# Electronegativity perturbation of a molecular orbital scheme: from the Ge–Ge to the Ga–As bond

## The rules

Let real orbitals $\chi_r$ form molecular orbitals $\psi_i=\sum_r c_{ri}\chi_r$, with $\mathbf H\mathbf c_i=e_i\mathbf S\mathbf c_i$ and $\mathbf c_i^{\mathsf T}\mathbf S\mathbf c_j=\delta_{ij}$. Here $\mathbf H$ is a one-electron Hamiltonian matrix, independent of the occupations, and $\mathbf S$ is the positive-definite overlap matrix. A change of electronegativity is represented by a change $d$ of one diagonal element $H_{rr}$, with all overlaps and all other elements fixed. Lowering $H_{rr}$ makes the orbital more electronegative.

For a nondegenerate level $i$, expansion in powers of $d$ gives

$$e_i^{(1)}=c_{ri}^2\,d,\qquad t_{ji}=\frac{c_{ri}c_{rj}\,d}{e_i-e_j},\qquad e_i^{(2)}=\sum_{j\ne i}\frac{(c_{ri}c_{rj}\,d)^2}{e_i-e_j}. \tag{1}$$

The quantities $e_i^{(1)}$ and $e_i^{(2)}$ are the first- and second-order shifts, and $t_{ji}$ is the first-order amplitude with which $\psi_j$ enters $\psi_i$. If several diagonal elements change by amounts $d_r$, the product $c_{ri}c_{rj}d$, including the case $j=i$, is replaced by

$$V_{ij}=\sum_r c_{ri}c_{rj}\,d_r. \tag{2}$$

If a symmetry of the unperturbed system exchanges two orbitals, a change $+d$ on one and $-d$ on the other gives no first-order shift of any nondegenerate level.

## The bond and the question

Model a Ge–Ge bond by two equivalent $sp^3$ hybrids $\chi_1,\chi_2$, uncoupled from other bonds and holding two electrons. Set $H_{11}=H_{22}=\alpha$, $H_{12}=\beta$, $S_{11}=S_{22}=1$ and $S_{12}=s$ with $0<s<1$. Take the coupling $g=\alpha s-\beta$ to be positive. The bonding and antibonding orbitals are

$$\psi_b=\frac{\chi_1+\chi_2}{\sqrt{2(1+s)}},\quad e_b=\alpha-\frac{g}{1+s};\qquad \psi_a=\frac{\chi_1-\chi_2}{\sqrt{2(1-s)}},\quad e_a=\alpha+\frac{g}{1-s}. \tag{3}$$

Write the changes of the two hybrid energies as $d_1=m+u$ and $d_2=m-u$. For an occupied orbital $c_1\chi_1+c_2\chi_2$, the Mulliken population of atom 1 is $n_1=2(c_1^2+sc_1c_2)$, and likewise for atom 2. Define the polarity $p$ by $n_1=1-p$ and $n_2=1+p$.

Assume that replacing Ge by Ga raises a hybrid by $d>0$, and that replacing Ge by As lowers it by the same amount. **How do the levels and the polarity respond to the following changes?**

- **A.** Atom 1 becomes Ga: $m=u=d/2$.
- **B.** Atom 2 becomes As: $m=-d/2$, $u=d/2$.
- **C.** Both are replaced, giving the Ga–As bond: $m=0$, $u=d$.
- **D.** The contrast of C is doubled: $m=0$, $u=2d$.
- **E.** Change C is made in a bond with a weaker coupling $g'<g$ and the same $s$.

## Prediction by reasoning

With energies to second order and polarity to first order, the rules give

$$\delta e_b\simeq\frac{m}{1+s}-\frac{u^2}{2g},\qquad \delta e_a\simeq\frac{m}{1-s}+\frac{u^2}{2g},\qquad p\simeq\frac ug. \tag{4}$$

The following predictions hold at leading order in $d$.

**A.** Both levels rise, since $c_{ri}^2>0$. The antibonding orbital has the larger coefficients, so it rises more, by the factor $(1+s)/(1-s)$, and the splitting widens. The amplitude $t_{ab}$ is negative: the admixture of $\psi_a$ reduces the bonding coefficient on atom 1 and increases that on atom 2.

**B.** The first-order shifts reverse, so both levels fall and the splitting narrows. The mixing keeps its sign, because both the perturbation and the product $c_{rb}c_{ra}$ change sign. Electrons again move to atom 2.

**C.** The first-order shifts of A and B cancel, while their mixing amplitudes add. The polarity is twice that of A. The second-order shift contains the square of the summed matrix element and is four times that of A. The bonding level falls and the antibonding level rises by the same amount.

**D.** The shifts of C grow fourfold and its polarity doubles.

**E.** The unperturbed levels lie closer together and mix more strongly. The shifts and polarity of C grow by the factor $g/g'$.

## Calculated response

The two-level problem has the closed solution

$$\delta e_b=\frac{m+g-R}{1-s^2},\qquad \delta e_a=\frac{m-g+R}{1-s^2},\qquad \Delta=\frac{2R}{1-s^2},\qquad p=\frac uR, \tag{5}$$

where $\Delta$ is the bonding–antibonding splitting and

$$R=\sqrt{(g+ms)^2+(1-s^2)u^2}.$$

Take the assumed model parameters $s$ = 0.5, $g$ = 2.0 eV, $d$ = 0.8 eV and $g'$ = 1.6 eV. All numbers below belong to this model. The symmetric bond with coupling $g$ has a splitting of 5.33 eV. Shifts are in eV; those of E are measured from the symmetric bond with coupling $g'$.

| Change | $\delta e_b$, (4) | $\delta e_b$, (5) | $\delta e_a$, (4) | $\delta e_a$, (5) | $p$, (4) | $p$, (5) |
|---|---|---|---|---|---|---|
| A | 0.227 | 0.231 | 0.840 | 0.836 | 0.200 | 0.180 |
| B | -0.307 | -0.311 | -0.760 | -0.756 | 0.200 | 0.218 |
| C | -0.160 | -0.155 | 0.160 | 0.155 | 0.400 | 0.378 |
| D | -0.640 | -0.577 | 0.640 | 0.577 | 0.800 | 0.658 |
| E | -0.200 | -0.191 | 0.200 | 0.191 | 0.500 | 0.459 |

Every predicted sign is confirmed. The splitting becomes 5.94 eV in A, 4.89 eV in B and 5.64 eV in C. The double substitution thus changes the splitting less than either single one, although it polarises the bond more.

For $m=0$, the identity $R^2-g^2=(1-s^2)u^2$ turns (5) into

$$\delta e_a=-\delta e_b=\frac{u^2}{R+g}. \tag{6}$$

Since $R>g$ for $u\ne0$, equation (4) overestimates the size of both the shift and the polarity of an antisymmetric change. From C to D the shift grows by a factor of 3.71 instead of 4, and the polarity by 1.74 instead of 2. From C to E the factors are 1.23 and 1.21, against the predicted 1.25.

**Atomic charges.** Give each atom four such bonds, with core charges $+3$ for Ga and $+5$ for As in units of the elementary charge. The Mulliken charges are

$$Q_{\rm Ga}=3-4(1-p)=4p-1=-Q_{\rm As}.$$

Ga is therefore positive when $p>1/4$. By (5) with $m=0$, this requires $u>g/\sqrt{15+s^2}$, which is 0.512 eV. Change C exceeds this threshold and gives $Q_{\rm Ga}$ = +0.51.

The polarity $u/R$ bends below its first-order line as the contrast $u$ grows, and it does so sooner for the weaker coupling $g'$ = 1.6 eV than for $g$ = 2.0 eV, both drawn at $m=0$ and $s$ = 0.5. The curves cross $p=1/4$, where Ga turns positive, while they are still nearly straight. For the coupling $g$, the first-order rule overestimates $p$ by 5.8% at change C and by 22% at change D.

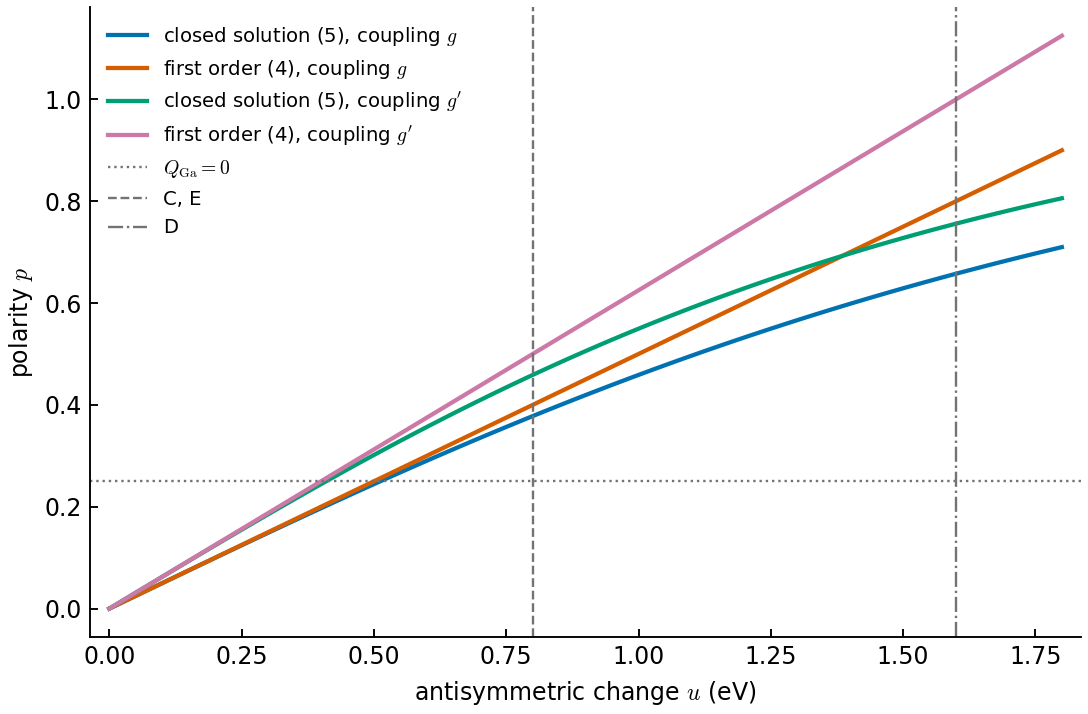

## Proofs

**The rules.** Let $\mathbf V$ be the diagonal matrix of the changes $d_r$. Expand the solution of $(\mathbf H+\mathbf V)\mathbf c=e\,\mathbf S\mathbf c$ about level $i$, choosing the corrections $\mathbf S$-orthogonal to $\mathbf c_i$, so that $\mathbf c^{(1)}=\sum_{j\ne i}t_{ji}\mathbf c_j$. The first- and second-order equations are

$$(\mathbf H-e_i\mathbf S)\mathbf c^{(1)}=(e_i^{(1)}\mathbf S-\mathbf V)\mathbf c_i,$$

$$(\mathbf H-e_i\mathbf S)\mathbf c^{(2)}=(e_i^{(1)}\mathbf S-\mathbf V)\mathbf c^{(1)}+e_i^{(2)}\mathbf S\mathbf c_i.$$

Multiplying the first by $\mathbf c_i^{\mathsf T}$ gives $e_i^{(1)}=V_{ii}$. Multiplying it by $\mathbf c_j^{\mathsf T}$ gives $(e_j-e_i)t_{ji}=-V_{ij}$. Multiplying the second by $\mathbf c_i^{\mathsf T}$ gives $e_i^{(2)}=\sum_{j\ne i}V_{ij}t_{ji}$. These are (1) and (2).

A symmetry operation maps a real nondegenerate orbital into plus or minus itself. If it exchanges $\chi_r$ and $\chi_{r'}$, then $c_{ri}^2=c_{r'i}^2$, and the antisymmetric change has $V_{ii}=(c_{ri}^2-c_{r'i}^2)d=0$.

**The bond.** Inserting (3) in (2) gives

$$V_{bb}=\frac{m}{1+s},\qquad V_{aa}=\frac{m}{1-s},\qquad V_{ab}=\frac{u}{\sqrt{1-s^2}}.$$

With $e_a-e_b=2g/(1-s^2)$, the rules yield $t_{ab}=-u\sqrt{1-s^2}/(2g)$ and $e_b^{(2)}=-e_a^{(2)}=-u^2/(2g)$, which establishes the energies in (4).

In the orthonormal basis $\psi_b,\psi_a$, the perturbed Hamiltonian has diagonal elements with mean $\alpha+(gs+m)/(1-s^2)$ and difference $2(g+ms)/(1-s^2)$. Its off-diagonal element is $V_{ab}$. Its eigenvalues are therefore $\alpha+(gs+m\mp R)/(1-s^2)$, and subtracting the levels (3) gives the energies in (5).

The lower eigenvector is $\psi_b\cos\theta-\psi_a\sin\theta$, with $\sin2\theta=2V_{ab}/\Delta=u\sqrt{1-s^2}/R$. Its hybrid coefficients are

$$c_{1,2}=\frac{\cos\theta}{\sqrt{2(1+s)}}\mp\frac{\sin\theta}{\sqrt{2(1-s)}}.$$

The overlap terms cancel in $n_2-n_1$, so

$$p=c_2^2-c_1^2=\frac{\sin2\theta}{\sqrt{1-s^2}}=\frac uR.$$

This is the polarity in (5), and its first-order term is $u/g$, as in (4).